# Step length of a zipped-plate scratch drive

A scratch drive is a conducting plate with a short leg, the bushing, under its front end. A voltage between plate and substrate pulls the rear of the plate flat onto a dielectric. The front stays propped up by the bushing, and the bent part between them tilts the bushing, so that its foot moves forward. The problems below derive the length of this step and apply it to a polysilicon plate on silicon nitride.

## Conventions and premises

| Symbol | Meaning |
|---|---|
| $t,\ L$ | thickness and length of the plate |
| $E$ | bending modulus: a curvature $\kappa_b$ needs the moment $Et^3\kappa_b/12$ per unit width |
| $h$ | bushing height, from the underside of the plate to the foot |
| $d,\ \varepsilon=\varepsilon_r\varepsilon_0$ | thickness and permittivity of the dielectric |
| $V$ | voltage between plate and substrate |
| $a$ | free length, from the edge of the zipped part to the bushing |
| $\Delta$ | advance of the foot relative to a plate lying flat |
| $\delta$ | net step per voltage cycle |

"Forward" means from the tail towards the bushing. Energies and forces are per unit width. The premises are:

1. The plate is elastic, unstretched and straight when unloaded. Its weight and adhesion are left out.
2. The bushing is rigid, perpendicular to the plate and of negligible length along it.
3. While the voltage rises, the tail and the zipped part do not slip, and the foot slides without friction. The foot then exerts no horizontal force on the plate, and to leading order no moment.
4. While the voltage falls, the foot holds and the rest of the plate slides without friction.
5. The voltage changes slowly enough for the plate to stay in equilibrium.
6. Slopes are small: $h\ll a$ and $t\ll a$. Results are of leading order in these ratios.
7. The electric field is counted in the zipped part alone. Problem 5 removes this premise.

## Problem 1: Shape of the free part

Let $s$ run from the zipped edge ($s=0$) to the bushing ($s=a$), and let $y(s)$ be the height of the underside above the dielectric. Find $y(s)$ and the tilt $\theta_a$ at the bushing.

### Solution

No distributed load acts on the free part, so $y''''=0$ and $y$ is a cubic. Four conditions fix it:

- At the zipped edge the plate joins the flat part without a kink: $y(0)=0$ and $y'(0)=0$.
- The bushing holds the front end up: $y(a)=h$.
- The bushing exerts no moment: $y''(a)=0$.

The first two leave $y=ps^2+qs^3$. The last gives $2p+6qa=0$, so $p=-3qa$. Then $y(a)=-2qa^3=h$, and

$$y(s)=\frac{h\,(3as^2-s^3)}{2a^3},\qquad y'(s)=\frac{3h\,(2as-s^2)}{2a^3},\qquad y''(s)=\frac{3h\,(a-s)}{a^3}.$$

The tilt at the bushing is

$$\theta_a=y'(a)=\frac{3h}{2a}.$$

## Problem 2: Free length at a given voltage

The free length can adjust by zipping or unzipping. Find its equilibrium value and show that it is stable.

### Solution

**Bending energy.** With the curvature from Problem 1,

$$U_b=\frac{Et^3}{24}\int_0^a (y'')^2\,ds=\frac{Et^3}{24}\cdot\frac{9h^2}{a^6}\cdot\frac{a^3}{3}=\frac{Et^3h^2}{8a^3}.$$

**Electrical energy.** The zipped part has capacitance $C=\varepsilon(L-a)/d$. At fixed voltage the stored energy is $CV^2/2$, while the source has given up $CV^2$. The potential energy of capacitor and source together is therefore $-CV^2/2$, up to a constant.

**Equilibrium.** Dropping terms independent of $a$,

$$U(a)=\frac{Et^3h^2}{8a^3}+\frac{\varepsilon V^2}{2d}\,a,\qquad
\frac{dU}{da}=-\frac{3Et^3h^2}{8a^4}+\frac{\varepsilon V^2}{2d}.$$

Setting the derivative to zero gives

$$\boxed{a=\left[\frac{3Et^3h^2d}{4\varepsilon V^2}\right]^{1/4}}$$

The second derivative, $3Et^3h^2/(2a^5)$, is positive, so this is a minimum. A zipped part exists when the result is smaller than $L$.

A higher voltage shortens the free part as $V^{-1/2}$. By Problem 1 it thereby steepens the tilt as $V^{1/2}$.

## Problem 3: Advance of the foot

Compare the zipped plate with the same plate lying flat, its tail at the same place. In the flat reference the front end is at distance $L$ from the tail. How far beyond this point is the foot of the zipped plate?

### Solution

Bending leaves the length of the midplane unchanged, so positions are followed along the midplane. Two effects compete.

**The front end moves back.** A sloping piece $ds$ covers the horizontal distance $\cos\theta\,ds\approx(1-\theta^2/2)\,ds$. With $\theta\approx y'$, the front end of the midplane retreats by

$$\frac12\int_0^a (y')^2\,ds=\frac{9h^2}{8a^6}\int_0^a(2as-s^2)^2\,ds=\frac{9h^2}{8a^6}\cdot\frac{8a^5}{15}=\frac{3h^2}{5a}.$$

**The foot swings forward.** The foot lies at distance $h+t/2$ from the midplane: the bushing height plus half the plate thickness. The front of the plate slopes upward, so the perpendicular pointing down from it leans forward. The foot is ahead of the midplane's end by

$$\left(h+\frac t2\right)\sin\theta_a\approx\left(h+\frac t2\right)\frac{3h}{2a}=\frac{3h^2}{2a}+\frac{3ht}{4a}.$$

**Sum.** Subtracting the retreat,

$$\boxed{\Delta=\frac{9h^2}{10a}+\frac{3ht}{4a}=\frac{3h\,(6h+5t)}{20a}}$$

The ratio of the second term to the first is $5t/(6h)$. For $t\ll h$ the advance reduces to $9h^2/(10a)$. For a plate as thick as the bushing is high, both terms are needed.

## Problem 4: Net step of a full cycle

At zero voltage the plate is straight and rests on its lower tail edge and on the foot. Find the net step $\delta$ per cycle, and the condition under which $\delta\approx\Delta$.

### Solution

Follow the horizontal distance between the lower tail edge and the foot.

- **Zipped:** the tail is flat, so its lower edge is directly below the end of the midplane. The distance is $L+\Delta$.
- **At rest:** tail edge, front end of the underside and foot form a right triangle with legs $L$ and $h$. Both the tail edge and the foot touch the dielectric, so their distance is $\sqrt{L^2+h^2}\approx L+h^2/(2L)$.

While the voltage rises, the tail holds and the foot moves forward by the difference of the two distances. While it falls, the foot holds and the tail follows by the same amount. The whole drive has then moved by

$$\boxed{\delta=\Delta-\frac{h^2}{2L}}$$

Since $\Delta>9h^2/(10a)$, the subtracted part is less than the fraction $5a/(9L)$ of $\Delta$. Hence $\delta\approx\Delta$ when $a\ll L$.

## Problem 5: Field in the open gap

Near the zipped edge the gap is narrow, and the field there also pulls on the plate. Estimate its effect on $a$ and $\Delta$. Keep the shape of Problem 1 with $a$ as the one adjustable parameter, and treat each piece of the gap as a parallel-plate capacitor.

### Solution

Gap and dielectric are in series, with capacitance per area $\varepsilon/(d+\varepsilon_r y)$. With $u=s/a$, the free part adds the capacitance $\varepsilon a\kappa/d$, where

$$\kappa=\int_0^1\frac{du}{1+\tfrac{\beta}{2}(3u^2-u^3)},\qquad \beta=\frac{\varepsilon_r h}{d}.$$

The number $\kappa$ does not depend on $a$ or $V$. The electrical term in $U(a)$ is thus multiplied by $1-\kappa$, which gives

$$a\to\frac{a}{(1-\kappa)^{1/4}},\qquad \Delta\to(1-\kappa)^{1/4}\,\Delta.$$

Within this family of shapes, the gap field lengthens the free part and shortens the step, and leaves the dependence on $V$ unchanged.

For $0\le u\le1$ we have $(3u^2-u^3)/2\ge u^2$. Therefore

$$\kappa<\int_0^\infty\frac{du}{1+\beta u^2}=\frac{\pi}{2\sqrt\beta}.$$

In this estimate, premise 7 is justified when $\sqrt{\varepsilon_r h/d}\gg1$.

## Problem 6: Scaling of the step

For $a\ll L$ and with premise 7, how does the step depend on $V$, $h$ and $t$?

### Solution

Inserting $a$ from Problem 2 into $\Delta$ from Problem 3,

$$\Delta=\frac{3}{20}\,(6h+5t)\,h^{1/2}\,V^{1/2}\left[\frac{4\varepsilon}{3Et^3d}\right]^{1/4}.$$

**Voltage.** $\Delta\propto V^{1/2}$ for any ratio $t/h$. Doubling $\Delta$ takes four times the voltage.

**Bushing height.** The local exponent is

$$\frac{\partial\ln\Delta}{\partial\ln h}=\frac12+\frac{6h}{6h+5t}.$$

It tends to 3/2 for $t\ll h$, where $\Delta\propto h^{3/2}V^{1/2}$, and to 1/2 for $t\gg h$.

**Plate thickness.** Here

$$\frac{\partial\ln\Delta}{\partial\ln t}=-\frac34+\frac{5t}{6h+5t}.$$

A thicker plate is stiffer and has a longer free part, but it also puts the foot further from the midplane. The exponent vanishes at $t=18h/5$. It is negative below this thickness and positive above, so the step is smallest there.

## Problem 7: Bending modulus of polysilicon

Treat polysilicon as a dense aggregate of randomly oriented silicon grains. Find $E$ for a plate much wider than $a$. The compiled elastic constants of silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa.

### Solution

A cubic crystal has the bulk modulus $B=\frac{1}{3}C_{11}+\frac{2}{3}C_{12}=$ 97.8 GPa. Of the five independent shear strains, two have the shear modulus $\mu_1=(C_{11}-C_{12})/2$ and three have $C_{44}$. Equal strain in all grains (Voigt) gives the arithmetic mean, and equal stress (Reuss) the harmonic mean:

$$G_V=\frac{2}{5}\mu_1+\frac{3}{5}C_{44},\qquad G_R=\frac{5}{2/\mu_1+3/C_{44}}.$$

These are 68.0 GPa and 64.9 GPa. They bound the shear modulus of the aggregate, and the model takes their mean, $G=$ 66.5 GPa. Young's modulus $Y$ and Poisson's ratio $\nu$ follow from isotropic elasticity:

$$Y=\frac{9BG}{3B+G},\qquad \nu=\frac12-\frac{Y}{6B}.$$

The results are $Y=$ 163 GPa and $\nu=$ 0.223.

In a wide plate the strain across the width is suppressed. With stress $\sigma_x$ along the plate and $\sigma_w$ across it, zero strain across the width requires $\sigma_w=\nu\sigma_x$. The strain along the plate is then $(\sigma_x-\nu\sigma_w)/Y=(1-\nu^2)\sigma_x/Y$, so

$$E=\frac{Y}{1-\nu^2}=\text{171}\ \text{GPa}.$$

## Problem 8: Polysilicon drive on silicon nitride

A wide polysilicon plate has $t=$ 1 µm, $L=$ 200 µm and $h=$ 1 µm. It works on a nitride film of thickness $d=$ 0.4 µm with an assumed relative permittivity $\varepsilon_r=$ 7. Plate and substrate are treated as perfect conductors, and the zipped contact as free of gaps.

1. Find the free length and the step at 50 V, 75 V and 100 V.
2. Find the speed at 100 V and 1000 cycles per second.
3. Find the voltage for a net step of 100 nm.

### Solution

**Gap field.** With $\beta=\varepsilon_r h/d=$ 17.5, Problem 5 gives $\kappa=$ 0.287. The step $\Delta$ is multiplied by $(1-\kappa)^{1/4}=$ 0.919.

**Steps.** The resting tilt subtracts $h^2/(2L)=$ 2.50 nm. The columns for $a$, $\Delta$ and $\delta$ use premise 7, and the last column includes the gap field.

| $V$ (V) | $a$ (µm) | $\Delta$ (nm) | $\delta$ (nm) | $\delta$ with gap field (nm) |
|---|---|---|---|---|
| 50 | 24.0 | 68.8 | 66.3 | 60.7 |
| 75 | 19.6 | 84.2 | 81.7 | 74.9 |
| 100 | 17.0 | 97.3 | 94.8 | 86.9 |

At each of these voltages the free length is below one fifth of $L$, with or without the gap field.

At 100 V and with premise 7, the advance $\Delta$ is made up as follows:

| Contribution | Value (nm) |
|---|---|
| swing of the bushing, $3h^2/(2a)$ | 88.4 |
| swing due to half the plate thickness, $3ht/(4a)$ | 44.2 |
| retreat of the front end, $-3h^2/(5a)$ | −35.4 |

To check the small-slope expansion of Problem 3, keep the slope profile and evaluate its sine and cosine in full. This changes $\Delta$ by 0.16 %.

**Speed.** Each cycle gives one net step. With the gap field included, the speed is $f\delta=$ 86.9 µm/s.

**Voltage for the given step.** The advance must be $\Delta=\delta+h^2/(2L)$. With the gap field, $\Delta=(1-\kappa)^{1/4}\,3h(6h+5t)/(20a)$, where $a$ is the free length of Problem 2. This requires

$$a=(1-\kappa)^{1/4}\,\frac{3h(6h+5t)}{20\,[\delta+h^2/(2L)]}=\text{14.8}\ \text{µm}.$$

Solving the formula of Problem 2 for the voltage,

$$V=\sqrt{\frac{3Et^3h^2d}{4\varepsilon a^4}}=\text{131}\ \text{V}.$$

These numbers are those of the model drive, since they rest on the assumed permittivity of the film.

Solving for the voltage of a given step means reading the plot of $\delta$ against $V$ backwards, here for the drive with $t=$ 1 µm, $h=$ 1 µm, $L=$ 200 µm, $d=$ 0.4 µm and $\varepsilon_r=$ 7. The curve with the gap field reaches 100 nm at 131 V, while the curve with premise 7 reaches it at a lower voltage. Both curves flatten as the voltage rises, so each further gain in step costs more voltage.

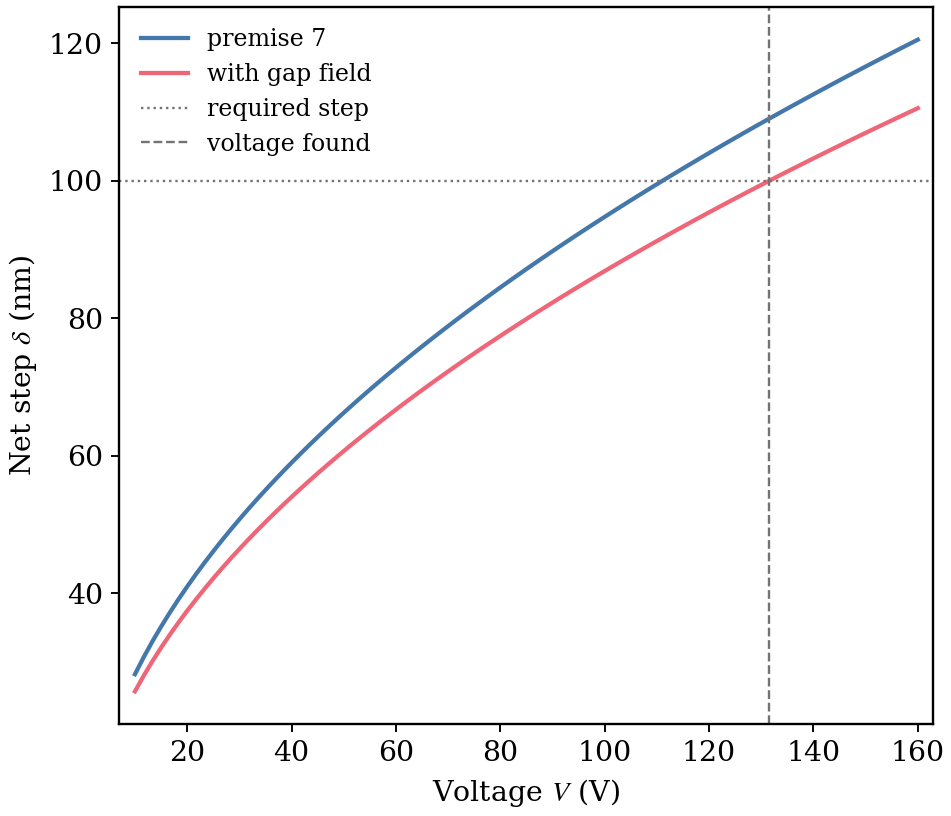

